Appendix A. Quadrature-weight derivatives and the motion of atom-centred grids

A.1 Premises and notation

When the exchange–correlation energy is evaluated as a sum over grid points attached to the nuclei, the nuclear gradient has to be the derivative of that sum. Section A.2 forms this derivative wrongly, by treating the points as fixed in space. Sections A.3 to A.5 expose and mend the fault, and Section A.6 gives its size for the torsion of a C2H6 model.

The nuclei are at the positions R_A, and r is a point in space. The symbols r_A = |r − R_A| and R_AB = |R_A − R_B| denote distances. The exchange–correlation energy is the integral of an energy density f(r), which depends on the nuclear positions through atom-centred functions. The coefficients of those functions are held fixed, so the derivative considered is the explicit one. We take f to be continuously differentiable in r and in the nuclear positions, to decay at least exponentially together with its derivatives, and to be unchanged when r and all nuclei are shifted by the same vector. No two nuclei coincide, and no grid point lies on a nucleus.

Becke's partition of space, without atomic size adjustments, is defined by

μ_AB = (r_A − r_B)/R_AB,
p(x) = (3x − x³)/2,
s(μ) = [1 − p(p(p(μ)))]/2,   (1)

P_A = Π_{B≠A} s(μ_AB),   Z = Σ_B P_B,   W_A = P_A/Z.   (2)

The triangle inequality confines μ_AB to the interval from −1 to 1. On it s falls from 1 to 0, with s(μ) + s(−μ) = 1. For the nucleus nearest to r every factor in P_A is at least 1/2, so Z is positive. The cell functions W_A add up to 1 at every point.

Each grid point g belongs to one parent atom A, written g ∈ A, and lies at

r_g = R_A + u_g.   (3)

The offsets u_g and the one-centre quadrature weights q_g are constants. An atomic grid therefore translates with its parent and keeps its orientation in the laboratory frame. With the full weights w_g = q_g W_A(r_g), the quadrature energy is

E_Q = Σ_g w_g f(r_g) = Σ_A Σ_{g∈A} q_g W_A(r_g) f(r_g).   (4)

Three derivatives must be kept apart. The symbol ∂_C is the derivative with respect to R_C at fixed r. The symbol ∇ is the derivative with respect to r at fixed nuclei. The symbol d/dR_C is the total derivative. The gradient sought is G_C = dE_Q/dR_C, and its contribution to the force on nucleus C is −G_C. Inside a grid sum, every function is evaluated at r_g after differentiation.

A.2 A wrong derivation

The following argument is wrong, and its result, Eq. (8), is not the gradient of Eq. (4).

Step 1. Differentiate the coordinate μ_AB. From ∂_A r_A = (R_A − r)/r_A and ∂_A R_AB = (R_A − R_B)/R_AB, and the corresponding relations for B,

∂_A μ_AB = (R_A − r)/(r_A R_AB) − μ_AB (R_A − R_B)/R_AB²,
∂_B μ_AB = −(R_B − r)/(r_B R_AB) + μ_AB (R_A − R_B)/R_AB².   (5)

The derivative with respect to any third nucleus is zero.

Step 2. Carry this through the partition. With p₁ = p(μ), p₂ = p(p₁) and p′(x) = 3(1 − x²)/2, the chain, product and quotient rules give

s′(μ) = −(27/16)(1 − μ²)(1 − p₁²)(1 − p₂²),
∂_C P_A = Σ_{B≠A} s′(μ_AB) (∂_C μ_AB) Π_{X≠A,B} s(μ_AX),
∂_C W_A = (∂_C P_A − W_A ∂_C Z)/Z.   (6)

Step 3. Regard the grid as a list of positions at which the integrand is sampled, so that

dr_g/dR_C = 0.   (7, wrong)

Step 4. Apply the product rule to Eq. (4). By Step 3, a nucleus enters through W_A and f at fixed sampling points, and the result, labelled "fix" for fixed points, is

G_C^fix = Σ_A Σ_{g∈A} q_g [W_A ∂_C f + f ∂_C W_A].   (8, wrong)

The first term is the gradient with no grid correction at all,

G_C^0 = Σ_g w_g ∂_C f.

The second term has the form of a weight derivative, which makes Eq. (8) look complete.

A.3 The symptoms

The first symptom is a net force on an isolated molecule. Shift all nuclei by the same vector. By Eq. (3) all grid points shift with them, so every W_A(r_g) and every f(r_g) keeps its value. Hence E_Q is unchanged, and its gradients must satisfy Σ_C G_C = 0 on any grid, however coarse.

Any function Φ that is unchanged by a common shift of r and the nuclei obeys

∇Φ + Σ_C ∂_C Φ = 0.   (9)

Applied to Φ = W_A f, this turns the sum of Eq. (8) over all nuclei into

Σ_C G_C^fix = −Σ_A Σ_{g∈A} q_g ∇(W_A f),   (10)

and nothing in the premises makes the right-hand side zero. The smallest counterexample is a lone atom, for which W_A = 1, with f = exp(−α|r − R_A|²) and a single grid point of offset u and weight q. Its energy q exp(−α|u|²) does not depend on where the atom is. Equation (8) nevertheless gives the gradient 2αq u exp(−α|u|²), so the atom would push itself through empty space.

The wrong formula can pass this test. If inversion through some point maps the nuclei, the grid and f onto themselves, the terms of Eq. (10) cancel in pairs, whatever the errors on the individual nuclei.

The second symptom survives such a cancellation: the gradient disagrees with a finite difference of the energy when the grid is rebuilt by Eq. (3) at each displaced geometry. For a torsion angle φ the comparison is with

[E_Q(φ + δ) − E_Q(φ − δ)]/(2δ),

which tends to dE_Q/dφ as δ tends to zero. Take the C2H6 model of Section A.6, with its assumed parameters, on grid I at φ = π/6. The central difference with δ = 0.0001 rad is 82.665 meV/rad, whereas Eq. (8) gives 67.339 meV/rad. Both numbers refer to the same grid, so the discrepancy is a fault of the differentiation.

A.4 The faulty line

The faulty line is Eq. (7), which contradicts Eq. (3). For a point with parent A, the correct statement is

dr_g/dR_C = δ_AC × (unit matrix),   g ∈ A,   (11)

where δ_AC is the Kronecker symbol. Moving a nucleus carries its whole atomic grid along and leaves the other atomic grids in place.

Equations (5) and (6) are correct as derivatives at fixed r. The slip lies in using them as total derivatives for the parent atom. It can be seen in the first term of ∂_A μ_AB, which describes a change in the distance r_A. For a point that belongs to A, that distance is the constant |u_g|. The distance that does change when A moves is r_B, and Eq. (8) holds it fixed.

A.5 The mended derivation

By Eq. (11), the total derivative of any function sampled at a point of atom A is ∂_C + δ_AC ∇. Applying this to each term of Eq. (4) gives

G_C = G_C^fix + M_C,
M_C = Σ_{g∈C} q_g ∇(W_C f).   (12)

The grid-motion term M_C runs over the points of atom C alone. The error of the wrong attempt is G_C^fix − G_C = −M_C. Summing Eq. (12) over C and inserting Eq. (10) gives Σ_C G_C = 0, so the mended gradient meets the sum rule on every grid.

The term M_C has two parts, since ∇(W_C f) = f ∇W_C + W_C ∇f. The first part completes the derivative of the weights, and the second describes the motion of the points through the energy density. Regrouped in this way, the gradient is

G_C = Σ_g w_g ∂_C f + Σ_g f(r_g) dw_g/dR_C + Σ_{g∈C} w_g ∇f.   (13)

For a point g ∈ A, the total weight derivatives are

dw_g/dR_C = q_g ∂_C W_A   for C ≠ A,
dw_g/dR_A = q_g (∂_A + ∇)W_A = −Σ_{C≠A} dw_g/dR_C.   (14)

The last equality is Eq. (9) with Φ = W_A. The parent-atom derivative thus follows from translational invariance: Eqs. (5) and (6) are evaluated for all atoms other than the parent, and the parent receives minus their sum.

The same rule can be verified on a single coordinate. Differentiating Eq. (1) with respect to r and adding the first line of Eq. (5) gives

∇μ_AB = [(r − R_A)/r_A − (r − R_B)/r_B]/R_AB,
(∂_A + ∇)μ_AB = −∂_B μ_AB.   (15)

The spurious change of r_A has cancelled, and the change of r_B has appeared.

Now consider a sequence of grids on which each one-centre sum converges to the corresponding integral over all space. The whole correction G_C − G_C^0 consists of two sums, with the limits

Σ_A Σ_{g∈A} q_g f ∂_C W_A → ∫ f ∂_C(Σ_A W_A) d³r = 0,
M_C → ∫ ∇(W_C f) d³r = 0.   (16)

The first integral vanishes because the cell functions add up to 1. The second vanishes by the divergence theorem, because W_C f decays at infinity. The correction is therefore zero when the quadrature reproduces these integrals. 

Equation (16) also identifies the error of the slip as a quadrature error: it is the grid's estimate of an integral whose value is zero. Refining the grid hides the fault without removing it from the formula. 

A.6 Size of the error for the torsion of C2H6

The model. Take a rigid C2H6 frame with its C–C bond on the z axis. Three hydrogen atoms lie in the plane z = 0, on a circle of radius ρ about the axis, at azimuths 0, 2π/3 and 4π/3. The other three lie on an equal circle in the plane z = d, at the same azimuths increased by φ. The eclipsed form is φ = 0 and the staggered form is φ = π/3. The assumed dimensions are ρ = 1.0 Å and d = 2.3 Å.

The electron density is assumed to be a sum of spherical atomic densities, and the energy density to be a negative constant times its square. The integral then separates into one-centre terms and pair terms, and each pair term depends on the distance between its two atoms. The torsion changes the nine distances between hydrogen atoms on different carbon atoms and no others, so we keep these nine terms. With Gaussian hydrogen densities, each has the integrand

f = −K exp[−a(r_A² + r_B²)],   (17)

with the assumed values a = 1.0 Å⁻² and K = 1.0 eV/Å³. Each pair is integrated on its own two-centre Becke grid, for which Z = 1 and W_B = s(μ_BA). All numbers below belong to this model of one energy term.

The grids. An atomic grid has n_r shells of radii ih, with i = 1, …, n_r. Each shell carries n_p Gauss–Legendre nodes in the cosine of the polar angle about z, with weights v_j, and n_a equally spaced azimuths starting from zero. The one-centre weights are

q_g = (ih)² h v_j (2π/n_a).

Grid I has h = 0.5 Å and (n_r, n_p, n_a) = (5, 4, 6), which makes 120 points per atom. Grid II has h = 0.4 Å and (6, 6, 12), which makes 432 points per atom.

Both grids are invariant under a rotation by 2π/3 about z and under the inversion u → −u. By the rotational symmetry, the nine pairs fall into three classes of three, with dihedral angles θ_k = φ + 2πk/3 for k = 0, 1, 2.

The pair sums. Let A be the fixed atom of a pair and B the rotating one. Define the vector D = R_B − R_A, its length L, and the tangent vector t = dR_B/dθ. Then

L² = d² + 2ρ²(1 − cos θ),   D·t = ρ² sin θ.

The slope of the pair energy with respect to θ is the scalar product of t with the gradient on B.

Inversion through the midpoint of the pair maps the grid of A onto that of B. It turns W_A f into W_B f, and ∂_B(W_A f) into −∂_A(W_B f). All sums can therefore be taken over the grid of B. On that grid r_B = |u| and r_A = |D + u|, and we write μ = (r_B − r_A)/L, e_B = u/r_B and e_A = (D + u)/r_A. Equations (5), (15) and (17) give

(∂_B − ∂_A)μ = −(e_A + e_B + 2μD/L)/L,
∇μ = (e_B − e_A)/L,
(∂_B − ∂_A)f = −2aD f,
∇f = −2a(D + 2u) f.

The pair energy ε_Q, the uncorrected slope τ^0, the wrong slope τ^fix and the grid-motion term m are then

ε_Q = 2 Σ_g q_g s f,
τ^0 = −a (D·t) ε_Q,
τ^fix = τ^0 − Σ_g q_g f s′ (e_A + e_B + 2μD/L)·t/L,
m = Σ_g q_g f [s′ (e_B − e_A)·t/L − 2a s (D + 2u)·t].   (18)

The molecular quantities E_Q, T^0, T^fix and M are three times the sums of these four expressions over k. By Eq. (12), the mended torsional slope is

T_Q = dE_Q/dφ = T^fix + M,

and the torque is its negative.

The converged reference. In Eq. (17), r_A² + r_B² equals L²/2 plus twice the squared distance of r from the midpoint. The integral over all space is therefore a Gaussian integral, and

ε_∞(θ) = −K (π/2a)^(3/2) exp(−aL²/2),
E_∞ = 3 Σ_k ε_∞(θ_k),
T_∞ = −3aρ² Σ_k sin θ_k ε_∞(θ_k).   (19)

Here π/2a stands for π/(2a). We call T_Q − T_∞ the grid noise of the slope. It is a property of the energy E_Q and is distinct from the error −M of the slip.

Where the fault is invisible. Each pair, with its two grids, has a centre of inversion, so the wrong gradients add up to zero and the net-force test reveals nothing. In addition, reflection in the xz plane maps the offsets onto themselves and the geometry at φ onto that at −φ. The slopes T^0, T^fix and T_Q are thus odd in φ, and they have the period 2π/3. All three vanish at φ = 0 and at φ = π/3. A check of the total torsional slope at the eclipsed or the staggered form would pass the wrong formula, and so we evaluate the slopes midway between them, at φ = π/6.

Results. Table A.1 applies the finite-difference test to each class of pairs. Adding m to the wrong slope restores the agreement in every class.

Table A.1. Slopes of single pairs on grid I at φ = π/6, in meV/rad.

θ | τ^fix (wrong) | m | τ^fix + m | central difference
π/6 | 61.274 | 5.831 | 67.105 | 67.105
5π/6 | 11.291 | -0.830 | 10.461 | 10.461
3π/2 | -50.119 | 0.107 | -50.012 | -50.012

At this angle Eq. (19) gives E_∞ = -585.95 meV and T_∞ = 61.56 meV/rad. Table A.2 lists the molecular totals on both grids.

Table A.2. The C2H6 model at φ = π/6. The energy is in meV and the slopes are in meV/rad.

Quantity | grid I | grid II
Energy E_Q | -586.57 | -585.93
Uncorrected slope T^0 | 64.48 | 61.67
Wrong slope T^fix | 67.34 | 61.17
Mended slope T_Q | 82.66 | 60.26
Whole correction T_Q − T^0 | 18.18 | -1.41
Error of the slip, −M | -15.33 | 0.91
Grid noise T_Q − T_∞ | 21.10 | -1.30

In magnitude, the error of the slip is 24.9 % of the converged slope on grid I and 1.5 % on grid II. The grid noise is 34.3 % and 2.1 %, respectively. Equation (13) removes the first of these errors and retains the second, because it differentiates E_Q together with its quadrature error.

A.7 The error left by a partial repair

Suppose that the weights are differentiated correctly by Eq. (14), but the motion of the points is still forgotten in f, so that the last sum of Eq. (13) is omitted. The error is then −Σ_{g∈C} w_g ∇f. Its limit on converged grids is −∫ W_C ∇f d³r, whose integrand is no longer a total derivative.

For one pair of the model, axial symmetry directs ∫ W_B ∇f d³r along D. Call its component in that direction N, and introduce ξ = (r_A + r_B)/L and b = aL²/2. After integration about the pair axis, the volume element is 2π(L/2)³(ξ² − μ²) dξ dμ. The integrand of Eq. (17) becomes f = −K exp[−b(ξ² + μ²)], and the component of ∇f along D is 2aLξμ f. Integrating over ξ from 1 to ∞ gives

N = −(πK/a) exp(−b) ∫ s(μ) μ [1 + b(1 − μ²)] exp(−bμ²) dμ,

with μ running from −1 to 1. The factor multiplying s(μ) in the integrand is the derivative of −(1 − μ²) exp(−bμ²)/2, which vanishes at both limits. Integration by parts therefore yields

N = [πK/(2a)] exp(−b) ∫ [−s′(μ)] (1 − μ²) exp(−bμ²) dμ.   (20)

Since −s′ is positive inside the interval, N is positive. Projecting on t and adding the nine pairs gives the limiting error of the torsional slope,

ΔT = −3ρ² Σ_k N(θ_k) sin θ_k / L(θ_k).   (21)

At φ = π/6 this is -21.9 meV/rad, or 36 % of the converged slope in magnitude. The error of Eq. (8) tends to zero as the grid converges, whereas the error of the partial repair tends to this finite value. The two parts of M_C, one containing f ∇W_C and the other W_C ∇f, cancel in the limit and have to be included together.

Adding the error of Eq. (21) to the converged slope of Eq. (19) gives the limit T_∞ + ΔT of the partial repair, which the figure compares with T_∞ from the eclipsed to the staggered form, for ρ = 1.0 Å, d = 2.3 Å, a = 1.0 Å⁻² and K = 1.0 eV/Å³. The two curves vanish together at φ = 0 and φ = π/3, and everywhere between them the partial repair gives too small a slope. The points at φ = π/6 are the wrong slopes T^fix of Eq. (8), which on grid II already lies much closer to T_∞ than the partial repair does on a converged grid.

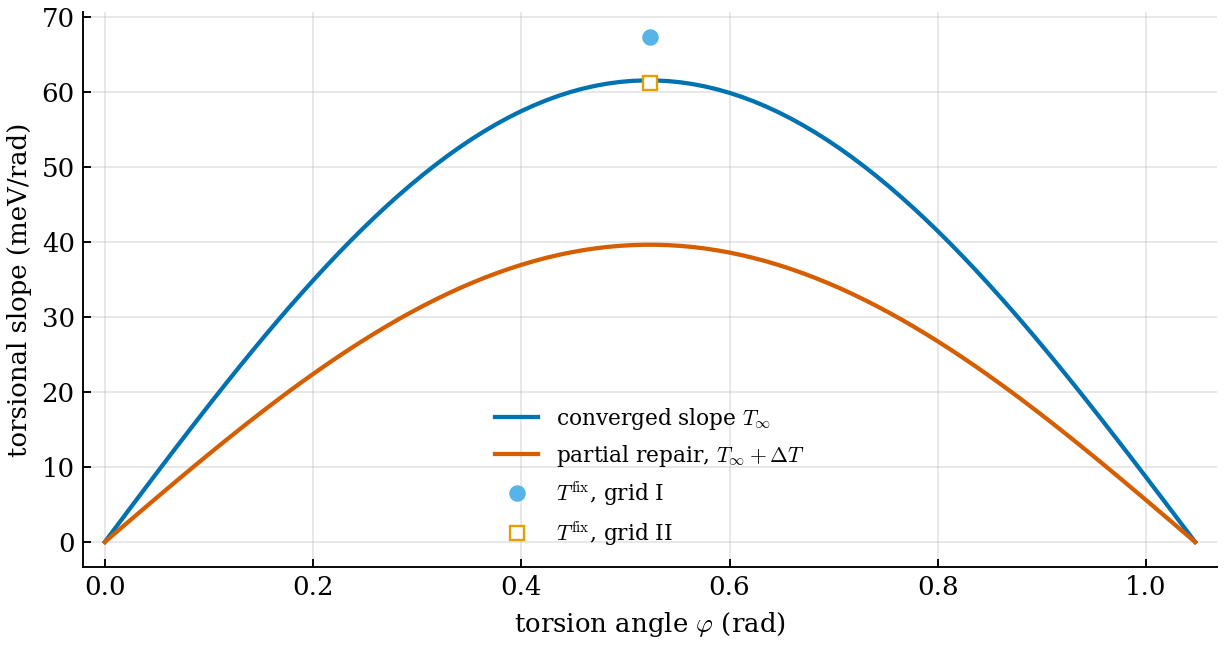

